# Optimum bake time for the deprotection gradient

In a chemically amplified resist, exposure releases an acid. During the post-exposure bake this acid catalyses the removal of protecting groups from the polymer, and it also diffuses. The problems below find the bake time that gives the steepest profile of protected groups at the edge of a periodic pattern. They rest on three premises.

1. **Image.** The film is uniform in depth and along the lines. Across the lines the dose is proportional to $1+m\cos qx$, where $q=2\pi/p$, $p$ is the pitch and $0<m\le 1$ is the modulation. The acid concentration $H$ at the start of the bake is proportional to the local dose and has the mean value $H_0$.
2. **Transport.** The bake is isothermal, begins at $t=0$ and ends abruptly. The acid diffuses with a constant coefficient $D$, independent of the degree of deprotection. No acid is consumed, quenched or lost from the film.
3. **Reaction.** The protecting groups are immobile. Their removal is of first order in the acid and of first order in the groups, with rate constant $k$. The fraction still protected is $M(x,t)$, with $M(x,0)=1$.

The governing equations are therefore

$$
\frac{\partial H}{\partial t}=D\frac{\partial^2H}{\partial x^2},\qquad
\frac{\partial M}{\partial t}=-kHM,\qquad
H(x,0)=H_0(1+m\cos qx). \tag{1}
$$

## Problem 1. Decay of the acid image

Find $H(x,t)$ and the rate at which its modulation decays. Express the decay through the diffusion length $\sigma=\sqrt{2Dt}$.

**Solution.** Insert $H=H_0[1+A(t)\cos qx]$ into the diffusion equation. The constant term drops out, and the cosine term gives $dA/dt=-q^2DA$ with $A(0)=m$. Hence

$$
H(x,t)=H_0\left(1+m\,e^{-at}\cos qx\right),\qquad a=q^2D=\frac{4\pi^2D}{p^2}. \tag{2}
$$

The mean concentration stays at $H_0$, while the modulation decays at the rate $a$. Halving the pitch at fixed $D$ multiplies this rate by four. In terms of the diffusion length the decay factor is $e^{-at}=e^{-q^2\sigma^2/2}$, the factor by which convolution with a normalised Gaussian of standard deviation $\sigma$ reduces a cosine of wavenumber $q$.

## Problem 2. The latent image of protected groups

Find $M(x,t)$ in terms of $a$ and the reaction rate at the mean acid concentration, $b=kH_0$.

**Solution.** At fixed $x$ the reaction equation reads $\partial\ln M/\partial t=-kH$. Integration with Eq. (2) gives

$$
\ln M=-b\int_0^t\left(1+m\,e^{-at'}\cos qx\right)dt',
$$

so that

$$
M(x,t)=\exp\left[-bt-bm\,\tau(t)\cos qx\right],\qquad
\tau(t)=\frac{1-e^{-at}}{a}. \tag{3}
$$

Two times appear in the exponent. The mean acid acts for the full bake time $t$. The modulated part acts for the effective time $\tau$, which starts as $t$ and saturates at $1/a$. For $D=0$ the integral gives $\tau=t$. With diffusion, a long bake thus keeps lowering the overall level of $M$, while the modulation of $\ln M$ approaches the finite amplitude $bm/a$.

## Problem 3. The slope at the mid-dose edge

The mid-dose edge is the point $x_0=p/4$, where the dose lies midway between its maximum at $x=0$ and its minimum at $x=p/2$. Find the protected fraction and its slope $S=\partial M/\partial x$ there.

**Solution.** Differentiating Eq. (3) gives

$$
\frac{\partial M}{\partial x}=q\,m\,b\,\tau\,\sin(qx)\,M .
$$

At $x_0$ we have $\cos qx_0=0$ and $\sin qx_0=1$. The acid concentration there equals $H_0$ throughout the bake, and $M(x_0,t)=e^{-bt}$ whatever the value of $D$. The slope is

$$
S(t)=q\,m\,b\,\tau(t)\,e^{-bt}
=\frac{q\,m\,b}{a}\left[e^{-bt}-e^{-(a+b)t}\right]. \tag{4}
$$

It is positive for $t>0$, because protection increases towards the dark part of the image. The opposite edge, at $x=-p/4$, has the slope $-S$.

Equation (4) is the product of a rising factor $qmb\tau$, which is the slope of $\ln M$, and a falling factor $e^{-bt}$, which is the fraction of groups left at the edge. The slope vanishes at $t=0$, when nothing has reacted, and as $t\to\infty$, when no protected groups remain.

## Problem 4. The optimum bake time

At fixed $a$, $b$, $q$ and $m$, find the time $t^*$ at which $S$ is greatest. Show how it depends on the two rates, and find its limit without diffusion.

**Solution.** From Eq. (4),

$$
\frac{dS}{dt}=\frac{q\,m\,b}{a}\,e^{-bt}\left[(a+b)\,e^{-at}-b\right].
$$

For $a>0$ the bracket falls monotonically from $a$ at $t=0$ towards $-b$. It has a single zero, at which $dS/dt$ changes from positive to negative, so this zero is the global maximum of $S$. It satisfies

$$
e^{-at^*}=\frac{b}{a+b}, \tag{5}
$$

and therefore

$$
\boxed{\,t^*=\frac{1}{a}\ln\left(1+\frac{a}{b}\right)\,} \tag{6}
$$

The modulation $m$ multiplies $S$ by a constant and does not affect $t^*$.

To see the dependence on the rates, write Eq. (6) as an integral:

$$
t^*=\int_0^1\frac{ds}{b+sa}.
$$

The integrand decreases when either $a$ or $b$ increases. Faster diffusion, a finer pitch and a higher mean dose each shorten the optimum bake. Bounding the integrand by its values at the two ends gives

$$
\frac{1}{a+b}<t^*<\frac{1}{b}.
$$

The bounds merge as $a\to0$, so $t^*\to1/b$ without diffusion. Setting $\tau=t$ in Eq. (4) confirms this: the slope is then $qm\,bt\,e^{-bt}$, which peaks at $bt=1$.

The ratio of the two rates,

$$
r=\frac{a}{b}=\frac{q^2D}{b},
$$

fixes the optimum in units of the reaction time: $bt^*=\ln(1+r)/r$. For small $r$ this is $1-r/2+O(r^2)$.

## Problem 5. Height and width of the maximum

Find the protected fraction $M^*$ at the mid-dose edge and the slope $S^*$ at the optimum. Show that diffusion lowers $S^*$, and find how the slope responds to a small error in bake time.

**Solution.** Equation (5) gives $\tau(t^*)=1/(a+b)$, or $b\tau(t^*)=1/(1+r)$. The protected fraction is

$$
M^*=e^{-bt^*}=(1+r)^{-1/r}. \tag{7}
$$

Since $bt^*$ falls from 1 to 0 as $r$ runs from 0 to infinity, $M^*$ rises from $1/e$ to 1. Substitution in Eq. (4) gives

$$
S^*=q\,m\,g(r),\qquad g(r)=(1+r)^{-(1+1/r)}. \tag{8}
$$

As $r\to0$, $g\to1/e$, so the greatest slope without diffusion is $S_0=qm/e$. The logarithmic derivative

$$
\frac{d\ln g}{dr}=\frac{\ln(1+r)-r}{r^2}
$$

is negative for $r>0$, because $\ln(1+r)<r$. At a given pitch, diffusion therefore lowers the slope even when the bake time is reoptimised. For $r\to\infty$, $rg\to1$, and $S^*$ approaches $mb/(qD)$.

For the width, note that Eq. (4) is a combination of exponentials with decay rates $b$ and $a+b$. It therefore obeys

$$
\frac{d^2S}{dt^2}+(a+2b)\frac{dS}{dt}+b(a+b)S=0 .
$$

At $t^*$ the first derivative vanishes, leaving $d^2S/dt^2=-b(a+b)S^*$. To second order in the timing error,

$$
\frac{S(t)}{S^*}\simeq1-\tfrac12\,b(a+b)(t-t^*)^2 . \tag{9}
$$

In this approximation the slope stays above a fraction $f$ of its maximum within $t^*\pm\Delta t$, where $\Delta t=\sqrt{2(1-f)/[b(a+b)]}$.

## Problem 6. From the latent image to the printed edge

Add the premise that development removes the resist wherever $M$ is below a threshold $M_c$.

(a) When does the printed edge coincide with the mid-dose edge?

(b) How far does it then move for a small change of threshold or of bake time?

(c) Does an optimum time remain if the dose is readjusted for each bake time to hold the edge at $x_0$ with a given $M_c$?

**Solution.** (a) Let $\Lambda=\ln(1/M_c)$. By Eq. (3) the printed edge $x_e$, taken between 0 and $p/2$, satisfies

$$
\cos qx_e=\frac{\Lambda-bt}{b\,m\,\tau}, \tag{10}
$$

provided that the right side lies between $-1$ and 1. The remaining line is centred on $p/2$ and has the width $w=p-2x_e$. The edge lies at $x_0$, and lines and spaces are equally wide, when $bt=\Lambda$. This happens at the optimum time if $M_c=M^*$.

(b) Differentiating $M(x_e,t)=M_c$ at $x_e=x_0$, where $\partial M/\partial t=-bM$, gives $S\,\delta x_e-bM\,\delta t=\delta M_c$. With Eq. (4),

$$
\delta x_e=\frac{\delta M_c}{S}+\frac{\delta t}{q\,m\,\tau}. \tag{11}
$$

Maximising $S$ minimises the displacement of a mid-dose edge caused by a given small threshold error. The second term does not vanish at $t^*$. There the line width changes at the rate

$$
\frac{dw}{dt}=-\frac{2(a+b)}{q\,m}, \tag{12}
$$

although the slope at $x_0$ is stationary.

(c) Holding the edge at $x_0$ requires $b=\Lambda/t$. Equation (4) becomes

$$
S=q\,m\,\Lambda e^{-\Lambda}\,\frac{1-e^{-at}}{at}
=q\,m\,\Lambda e^{-\Lambda}\int_0^1e^{-ats}\,ds .
$$

For $a>0$ this decreases monotonically with $t$, so along this path a shorter bake with a higher dose gives a steeper edge. The maximum in Eq. (6) belongs to the comparison of bake times at fixed $b$, that is, at fixed dose and bake temperature.

## Problem 7. An immersion resist at 90 nm pitch

A resist is exposed by immersion lithography at a vacuum wavelength $\lambda$ = 193 nm, with pitch $p$ = 90 nm, and baked with $b$ = 0.02 s⁻¹. Treat it as a model system with an assumed diffusion coefficient $D$ = 2 nm²/s and an assumed modulation $m$ = 0.6.

(a) Find the optimum bake time and the slope it gives.

(b) Find the range of bake times over which the slope exceeds the fraction $f$ = 0.95 of its maximum.

(c) For $M_c=M^*$, find the edge shift caused by an assumed threshold error $\delta M_c$ = 0.01, and the drift of the line width with bake time.

(d) Repeat the optimisation for the assumed values $D$ = 0.5, 5 and 20 nm²/s, and compare each optimum with a bake of duration $1/b$.

**Solution.** (a) Two plane waves at angles $\pm\theta$ to the normal, in a medium of index $n$, form the sinusoidal image of premise 1 with $p=\lambda/(2n\sin\theta)$. The given pitch requires $n\sin\theta$ = 1.07, which exceeds 1 and so calls for the immersion medium.

The wavenumber is $q$ = 0.0698 nm⁻¹. The modulation decays at the rate $a=q^2D$ = 0.00975 s⁻¹, and $r$ = 0.487. Equation (6) gives

$t^*$ = **40.7 s**,

compared with $1/b$ = 50 s without diffusion. At this time the diffusion length is 12.8 nm, and by Eq. (5) the acid image retains the fraction 0.672 of its initial modulation.

Equations (7) and (8) give $M^*$ = 0.443 and $S^*$ = 0.0125 nm⁻¹. This slope is 80.9 % of the diffusion-free maximum $S_0$ = 0.0154 nm⁻¹.

(b) The parabola of Eq. (9) gives $\Delta t$ = 13.0 s. Solving $S(t)=fS^*$ numerically with the full Eq. (4) gives the range from 29.0 s to 55.3 s, which extends further on the long side of $t^*$ than on the short side.

(c) By Eq. (11) the threshold error moves each edge by 0.80 nm to first order, narrowing the line. By Eq. (12) the line, 45 nm wide at $t^*$, narrows at 1.42 nm per second of additional bake.

(d) The table follows from Eqs. (4) and (6) to (8), with the diffusion-free limit in its first row.

| $D$ (nm²/s) | $r$ | $t^*$ (s) | $M^*$ | $S^*/S_0$ | $S(1/b)/S^*$ |
|---|---|---|---|---|---|
| 0 | 0 | 50 | 0.368 | 1 | 1 |
| 0.5 | 0.122 | 47.2 | 0.389 | 0.943 | 0.998 |
| 2 | 0.487 | 40.7 | 0.443 | 0.809 | 0.978 |
| 5 | 1.22 | 32.7 | 0.520 | 0.637 | 0.907 |
| 20 | 4.87 | 18.2 | 0.695 | 0.322 | 0.633 |

The two rates are equal at $D=b/q^2$ = 4.10 nm²/s, where $t^*=(\ln2)/b$ = 34.7 s. The last column shows that the cost of baking for $1/b$ grows with $D$ across the table. For the model with $D$ = 2 nm²/s, that bake gives up 2.2 % of the attainable slope. With $D$ = 20 nm²/s it gives up 37 %, which is recovered by shortening the bake from 50 s to 18.2 s.

The comparison in part (d) can be followed in the figure, which plots the slope $S(t)$ of Eq. (4) for the diffusion coefficients of the table at fixed $p$ = 90 nm, $b$ = 0.02 s⁻¹ and $m$ = 0.6. All curves start with the same rate of rise, but as $D$ grows the maximum becomes lower and moves to shorter times. The vertical line at $t=1/b$ passes through the peak of the diffusion-free curve, whereas for $D$ = 20 nm²/s it lies well down the falling side.

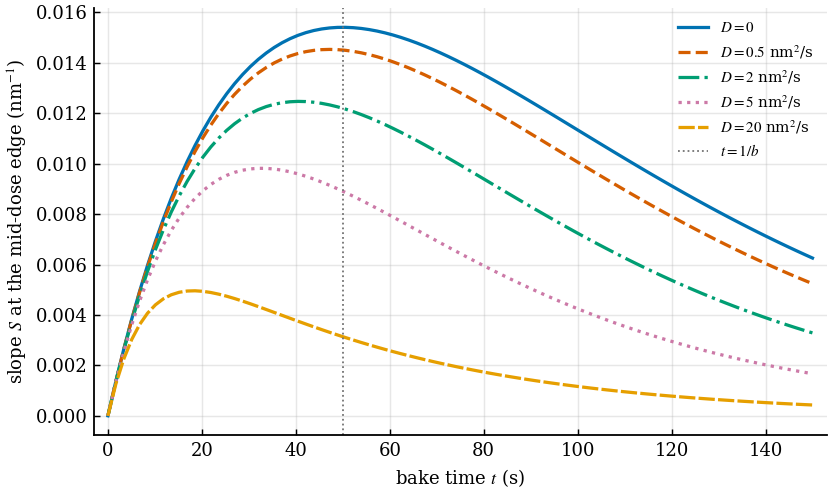

